## Nodes from $1/T_1$: an inverse problem

**Model.** A superconductor is read by zero-field $^{115}$In NQR, the arrangement of a run on CeCoIn$_5$. The data are made for this exercise and rounded; the results belong to the model, not to CeCoIn$_5$.

| $T$ (K) | $1/T_1$ (s$^{-1}$) |
|---|---|
| 0.15 | 0.0345 |
| 0.3 | 0.158 |
| 0.6 | 1.07 |
| 3 (normal state) | 150 |

Each rate has an independent relative standard error $s=$ 3%; temperatures are exact. The normal rate is assumed to obey $1/T_{1n}=KT$ down to $T=0$.

**Find** the node type, the gap maximum $\Delta_0$ and the residual density of states $r=N(0)/N_0$.

### Rate law

Premises: magnetic relaxation by a local contact coupling, independent quasiparticles, NQR frequency $\to0$. With $f$ the Fermi function and $E$ measured from the Fermi level,

$$R\equiv\frac{T_{1n}}{T_{1s}}=\frac1{kT}\int_{-\infty}^{\infty}\frac{N^2+|M|^2}{N_0^2}\,f(1-f)\,dE .$$

In the clean case

$$\frac{N}{N_0}=\left\langle\mathrm{Re}\frac{|E|}{\sqrt{E^2-|\Delta|^2}}\right\rangle,\qquad \frac{M}{N_0}=\left\langle\Delta\,\mathrm{Re}\frac{1}{\sqrt{E^2-|\Delta|^2}}\right\rangle .$$

- **Line nodes, 2D d wave:** $\Delta=\Delta_0\cos2\phi$. A quarter turn reverses $\Delta$, so $M=0$. Substituting $\Delta_0\cos2\phi=|E|\sin u$,
$$\frac N{N_0}=\frac2\pi\int_0^{\pi/2}\frac{(|E|/\Delta_0)\,du}{\sqrt{1-(E/\Delta_0)^2\sin^2u}}\to\frac{|E|}{\Delta_0}\quad(|E|\ll\Delta_0).$$
- **Linear point nodes, spherical Fermi surface:** $\Delta=\Delta_0\sin\theta\,e^{i\phi}$. The phase gives $M=0$; the two poles give
$$\frac N{N_0}\to\int_0^{|E|/\Delta_0}\frac{|E|\,\theta\,d\theta}{\sqrt{E^2-\Delta_0^2\theta^2}}=\frac{E^2}{\Delta_0^2}.$$

Disorder is assumed to keep $M=0$ and to give, at thermal energies, $N^2/N_0^2=r^2+(|E|/\Delta_0)^{2n}$, with $n=1$ (lines) or $2$ (points). With $x=E/kT$,

$$R=r^2+C_n\left(\frac{kT}{\Delta_0}\right)^{2n},\quad C_n=\int_{-\infty}^{\infty}\frac{|x|^{2n}dx}{4\cosh^2(x/2)},\quad C_1=\frac{\pi^2}3,\; C_2=\frac{7\pi^4}{15}.$$

Since $1/T_{1s}=KTR$, $r=0$ gives $T^{2n+1}$: $T^3$ or $T^5$. For $r>0$ the limit $T\to0$ is linear in $T$.

### Node type

Label the low temperatures $T_1,\;2T_1,\;4T_1$. The ratios $R_i$ are 0.00460, 0.0105, 0.0357. Differences remove $r^2$:

$$\frac{R_3-R_2}{R_2-R_1}=4^n .$$

Let $D_1=R_2-R_1$, $D_2=R_3-R_2$. Differentiating $n=\ln(D_2/D_1)/\ln4$, where $K$ cancels,

$$\sigma_n=\frac{s}{\ln4}\sqrt{\left(\frac{R_1}{D_1}\right)^2+R_2^2\left(\frac1{D_1}+\frac1{D_2}\right)^2+\left(\frac{R_3}{D_2}\right)^2}.$$

Result: $n=$ 1.04 ± 0.06. This agrees with 1 within one standard error and misses 2 by more than five: **line nodes**.

### Gap and residual density

Set $n=1$ with the d-wave gap. The outer points give

$$\Delta_0=\pi kT_1\sqrt{\frac{5}{R_3-R_1}},\qquad r^2=\frac{16R_1-R_3}{15}.$$

Each $R_i$ carries its own error and the shared error of $K$. To first order,

$$\frac{\sigma_{\Delta}}{\Delta_0}=\frac s2\sqrt{1+\frac{R_1^2+R_3^2}{(R_3-R_1)^2}},\qquad
\frac{\sigma_r}{r}=\frac s2\sqrt{1+\frac{(16R_1)^2+R_3^2}{(16R_1-R_3)^2}}.$$

**Answer:** $\Delta_0/k=$ 5.98 ± 0.14 K and $r=$ 0.0503 ± 0.0018.

**Check.** The middle point, not used for $\Delta_0$ and $r$, should be $(4R_1+R_3)/5=$ 0.0108; it agrees within one standard error of the difference.

The curves for line and point nodes cross at the two outer data points and separate between them, where the middle point lies close to the line-node curve and well above the other. Plotted is $R=r^2+C_n(kT/\Delta_0)^{2n}$ against temperature for $n=1$ and $n=2$, with $r$ and $\Delta_0$ fixed in each case by the outer points.

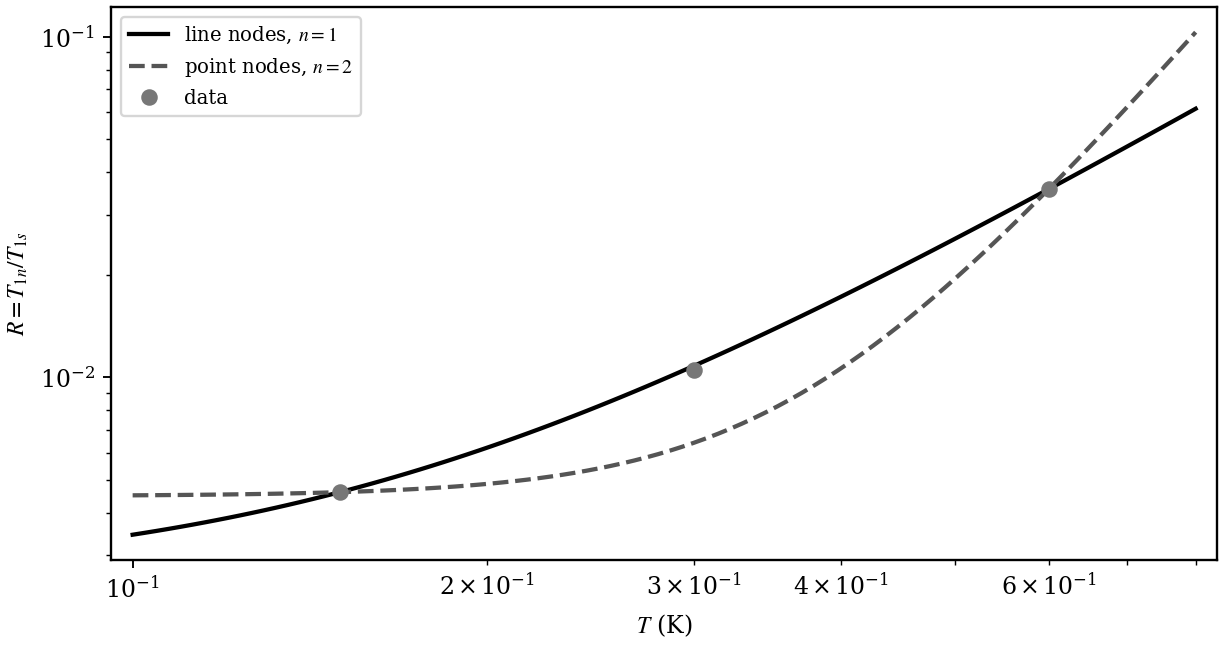

**Crossover.** The two terms of $R$ are equal at $kT^*=\sqrt3\,r\Delta_0/\pi$, so $T^*=$ 0.166 K. The coldest point lies below $T^*$, where the residual term is the larger.